A gas enters a circular tube of diameter $d$ and length $L = 100d$ at $z=0$. Behind the far end, $z=L$, there is vacuum. Molecules collide only with the wall, which re-emits each one diffusely, without sticking or memory of its earlier flight. The curves give the leading-order result for a long tube, in which the wall-hit density falls linearly to zero. In the same approximation, a fraction $W = 4d/(3L) \approx 0.0133$ of the entering molecules leaves at $z=L$.

The three populations listed in the figure are not in the order of the curve letters.

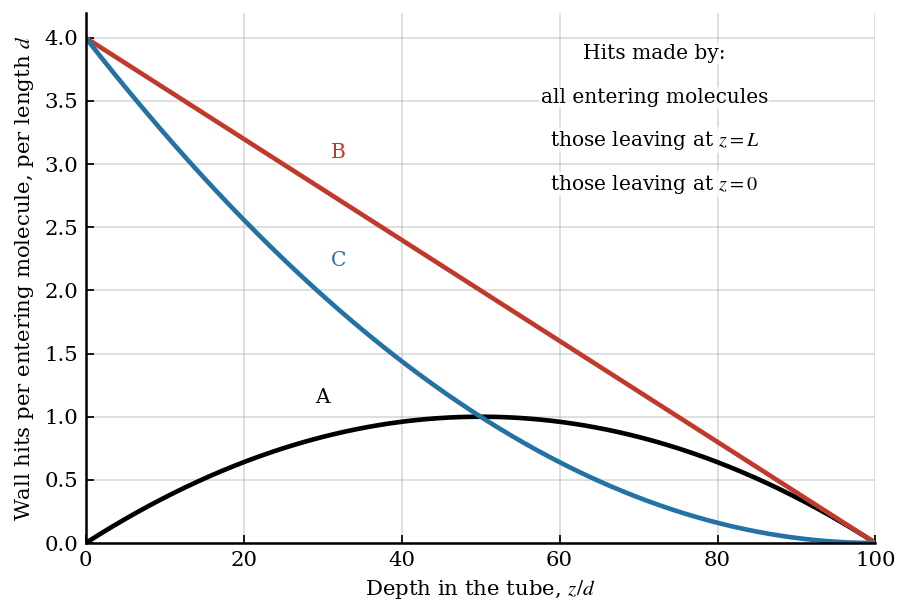

**Which curve belongs to the molecules that leave at $z=L$, and about how many wall hits does one such molecule make on average?**

1. Curve A; 67 hits
2. Curve A; 200 hits
3. Curve A; 5000 hits
4. Curve C; 10 000 hits

**Answer: 3.**

Every entering molecule eventually leaves by one end or the other, so two of the curves must add up to the third at every depth. At the crossing, A and C are both 1.0 and B is 2.0. B therefore counts all entering molecules.

The right-hand side separates the other two. Near $z=L$, A closes up on B while C becomes negligible: nearly all hits there are made by molecules that will leave through the nearby exit. A is the transmitted population.

The number of hits is an area, because the vertical axis gives hits per length $d$. A is a parabola of height 1 on a base of 100, so its area is $\tfrac{2}{3}\times 100\times 1 \approx 67$. That is still a count per *entering* molecule. Per transmitted molecule it becomes

$$\frac{66.7}{0.0133} \approx 5000 .$$

**Why the others fail**

**Option 1** has the right curve and the right area, but the wrong denominator. It shares the hits of the transmitted molecules among all that entered, about 99% of which contributed nothing to A.

**Option 2** uses the area of the triangle under B, $\tfrac{1}{2}\times 100\times 4 = 200$. This is the correct mean for all entering molecules, but it assumes that the transmitted ones are typical. They are a strongly selected group: about 1.3% of the molecules make one third of all wall hits. Those that return average only $133/0.987 \approx 135$ hits.

**Option 4** follows the idea that transmitted molecules, having all come in at $z=0$, should hit the wall most often there. The area under C is about 133, and division by $W$ does give 10 000. But look at $z/d = 80$: C is about 0.16 and B is 0.8. If C were the transmitted population, only one in five molecules hitting the wall there would leave by the near end, and four in five would travel back through most of the tube. Without memory or a bias toward the entrance, the wall cannot produce that.

**What the selection changes**

Curve A is symmetric about the middle, although the gas density is not. Near the entrance there are many hits, but few of the molecules making them will get through; near the exit most will get through, but there are few hits.

The large count also matters for a wall that is slightly reactive. Suppose each hit removes a molecule with probability $10^{-5}$. The overall mean of 200 hits suggests a loss of 0.2%. The molecules that would otherwise have been transmitted make 5000 hits, so the transmitted flow drops by about 5%. Since the area under A grows as $L/d$ while $W$ falls as $d/L$, their hit count is $\tfrac{1}{2}(L/d)^2$: doubling the length of a long tube makes this small loss four times as large.